Quasiparticle decay and the window for adiabatic switching

Premises and conventions

Consider a three-dimensional, homogeneous gas of spin-1/2 fermions in a volume V, with energies ε = ħ²k²/2m. Energies are measured from the chemical potential, ξ = ε − μ, and the Fermi wavevector k_F is defined by E_F ≡ μ = ħ²k_F²/2m at the temperature considered. Both |ξ| and k_BT are small compared with E_F, and results are given to leading order in these ratios. The equilibrium occupation is f(x) = 1/(eˣ + 1) with x = ξ/k_BT.

The interaction is a weak contact potential of strength g, treated to second order in the transition rate. By the Pauli principle it couples opposite spins. Its matrix element for k₁↑ + k₂↓ → k₃↑ + k₄↓ is g/V, with k₁ + k₂ = k₃ + k₄. The density of states per spin and volume at the Fermi level is N = mk_F/(2π²ħ²), and λ = gN is the dimensionless coupling.

The relaxation rate

Let the occupation n₁ of one state differ from equilibrium while all other states stay in equilibrium. Scattering out of and into the state gives

dn₁/dt = −n₁W_out + (1 − n₁)W_in.

In equilibrium the right side vanishes. Subtracting that condition leaves dδn₁/dt = −(W_out + W_in)δn₁, so that

1/τ = W_out + W_in.

The golden rule gives

W_out = (2π/ħ)(g²/V²) Σ f₂(1 − f₃)(1 − f₄) δ(ξ₁ + ξ₂ − ξ₃ − ξ₄),

where the sum runs over k₂ and k₃, and k₄ follows from momentum conservation. The opposite spins make the final particles distinguishable, so no pair is counted twice. W_in has the same form with the occupation factor (1 − f₂)f₃f₄.

Separating momenta from energies

Let q = k₁ − k₃, so that k₄ = k₂ + q. For fixed k₁, take the polar axis of k₃ along k₁. From q² = k₁² + k₃² − 2k₁k₃ cos θ, at fixed k₃, the magnitudes obey q dq = k₁k₃ |d cos θ|. With k₃dk₃ = m dξ₃/ħ² and the azimuth integrated,

d³k₃ → 2π (m/ħ²k₁) q dq dξ₃.

For fixed q, take the polar axis of k₂ along q. From k₄² = k₂² + q² + 2k₂q cos θ′ follows k₄dk₄ = k₂q d cos θ′ at fixed k₂, and therefore

d³k₂ → 2π (m²/ħ⁴q) dξ₂dξ₄.

The factors of q cancel in the product:

d³k₂d³k₃/(2π)⁶ → [m³/(16π⁴ħ⁶k₁)] dq dξ₂dξ₃dξ₄.

The two triangles of wavevectors close if q lies between the larger of |k₁ − k₃| and |k₂ − k₄| and the smaller of k₁ + k₃ and k₂ + k₄. The occupation factors and energy conservation confine all four energies to a range around the Fermi level set by |ξ₁| and k_BT. To leading order the q interval therefore runs from 0 to 2k_F, and k₁ = k_F in the prefactor. The momentum part becomes

m³/(8π⁴ħ⁶) = N²/(4E_F).

With ξ₁ = ξ, and with the energy integrals extended to infinity to the same order,

ħ/τ = [πλ²/(2E_F)] J(ξ,T),

J = ∫∫∫ dξ₂dξ₃dξ₄ δ(ξ + ξ₂ − ξ₃ − ξ₄) [f₂(1 − f₃)(1 − f₄) + (1 − f₂)f₃f₄].

If g² is replaced by a squared amplitude that is bounded and continuous near the Fermi surface, its leading value depends on q and on the relative azimuth of k₁ and k₂ about q. Averaging over these variables changes the coefficient of J but leaves its energy dependence intact.

Zero temperature

For ξ > 0 and T = 0, the second occupation term vanishes. The first requires ξ₃ > 0, ξ₄ > 0 and ξ₂ = ξ₃ + ξ₄ − ξ < 0. The final state has two particles and a hole, and the allowed region is the triangle ξ₃ + ξ₄ < ξ. Its area is

J(ξ,0) = ∫₀^ξ dξ₃ (ξ − ξ₃) = ξ²/2.

One factor of ξ limits the energy of a final particle, and the other limits the energy of the hole. For ξ < 0 the second occupation term gives the same area for the filling of a hole.

Finite temperature

Write x = ξ/k_BT and xᵢ = ξᵢ/k_BT. Three energy differentials and one delta function give J = (k_BT)²K(x). Let w = x − x₃ = x₄ − x₂ be the scaled energy transfer, and define b(w) = 1/(eʷ − 1). Direct substitution of the Fermi functions verifies

f(y)[1 − f(y + w)] = [1 + b(w)][f(y) − f(y + w)],
[1 − f(y)]f(y + w) = b(w)[f(y) − f(y + w)].

Since f falls from 1 to 0, the integral of f(y) − f(y + w) over all y is w. Integration over x₂ therefore yields

K(x) = ∫ dw w {[1 − f(x − w)][1 + b(w)] + f(x − w)b(w)}
= ∫ dw w [b(w) + f(w − x)],

where 1 − f(x − w) = f(w − x) was used and w runs from −∞ to ∞. The singularity of b at w = 0 is removed by the factor w.

Differentiation with respect to x gives

K′(x) = ∫ dw w [−f′(w − x)] = x,

because −f′ is even about zero argument and has unit area. Hence K(x) = K(0) + x²/2. At x = 0, b(w) + f(w) = 1/sinh w, and

K(0) = 2∫₀^∞ dw w/sinh w = 4 Σ 1/(2n + 1)² = π²/2,

with n running from 0 to ∞. The series follows from 1/sinh w = 2Σ e^{−(2n+1)w} and ∫₀^∞ w e^{−aw}dw = 1/a². Thus

J(ξ,T) = [ξ² + (πk_BT)²]/2,

ħ/τ = (πλ²/4)[ξ² + (πk_BT)²]/E_F.

This is the total relaxation rate. Energy conservation makes the ratio of the second occupation factor to the first equal to e^{−x}, so W_in = e^{−x}W_out. The outgoing rate alone is therefore W_out = (1/τ)/(1 + e^{−x}).

Consistency of adiabatic switching

Let the coupling grow as g e^{t/tₛ} from t = −∞ to t = 0, where tₛ is the switching time. For a transition with total energy change Δ and matrix element M at full coupling, the first-order amplitude at t = 0 is

a = −(iM/ħ)∫₋∞⁰ dt e^{t/tₛ + iΔt/ħ} = −M/(Δ − iħ/tₛ).

For |Δ| ≫ ħ/tₛ this becomes −M/Δ, the admixture of time-independent perturbation theory. The probability |a|² = |M|²/[Δ² + (ħ/tₛ)²] has a resonance of half-width ħ/tₛ about Δ = 0. For the switching to resolve the excitation energy from the Fermi level, this width must be small compared with |ξ|:

tₛ ≫ ħ/|ξ|.

The relaxation rate is quadratic in the coupling and equals e^{2t/tₛ}/τ during the switching. Its time integral is tₛ/(2τ), so the deviation δn₁ is multiplied by exp[−tₛ/(2τ)]. The excitation survives if

tₛ ≪ τ.

Both requirements can be met if ħ/τ ≪ |ξ|. The derived rate gives

ħ/(τ|ξ|) = (πλ²/4)[|ξ| + (πk_BT)²/|ξ|]/E_F.

At T = 0 this ratio is proportional to |ξ| and vanishes as the Fermi level is approached. At T > 0 it has its minimum at |ξ| = πk_BT, where it equals π²λ²k_BT/(2E_F). It is small if

λ²(πk_BT)²/E_F ≪ |ξ| ≪ E_F/λ².

The lower bound matters: at fixed T > 0, the limit ξ → 0 closes the window because τ stays finite while ħ/|ξ| diverges. Within the stated bounds, the switching time may be chosen as

t* = (ħτ/|ξ|)^{1/2},

for which t*/(ħ/|ξ|) = τ/t* = (|ξ|τ/ħ)^{1/2}. The two separations are then equal.

Numerical illustration: a model metal line

Treat the electrons in a metal interconnect line as the gas defined above, with an assumed Fermi energy of 7 eV and an assumed coupling λ = 0.3. An electron lies 50 meV above the Fermi level at 300 K.

The thermal energy scale is πk_BT = 81.2 meV. The energy integral is J = 4550 meV², and the rate formula gives ħ/τ = 0.0919 meV, or τ = 7.17 ps. The lower time scale is ħ/|ξ| = 13.2 fs.

The choice t* = 307 fs exceeds ħ/|ξ| by a factor of 23.3 and is shorter than τ by the same factor. In this model the interaction can therefore be switched on slowly enough to resolve the excitation energy and quickly enough to avoid appreciable decay.

At which excitation energies is there room for a switching time between ħ/|ξ| and τ? The plot shows these two limits and the choice t* against ξ > 0, with E_F = 7 eV, λ = 0.3 and T = 300 K held fixed. The limits cross near ξ = 0.067 meV, below which the window is closed, and on the logarithmic time scale they lie farthest apart at ξ = πk_BT = 81.2 meV.

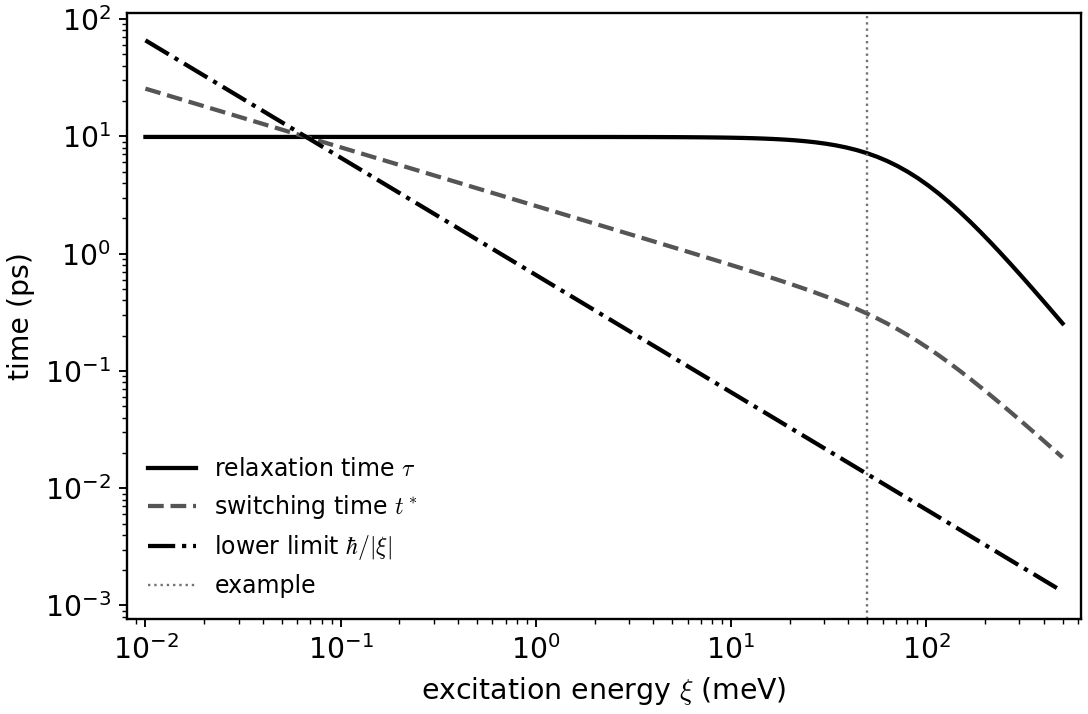

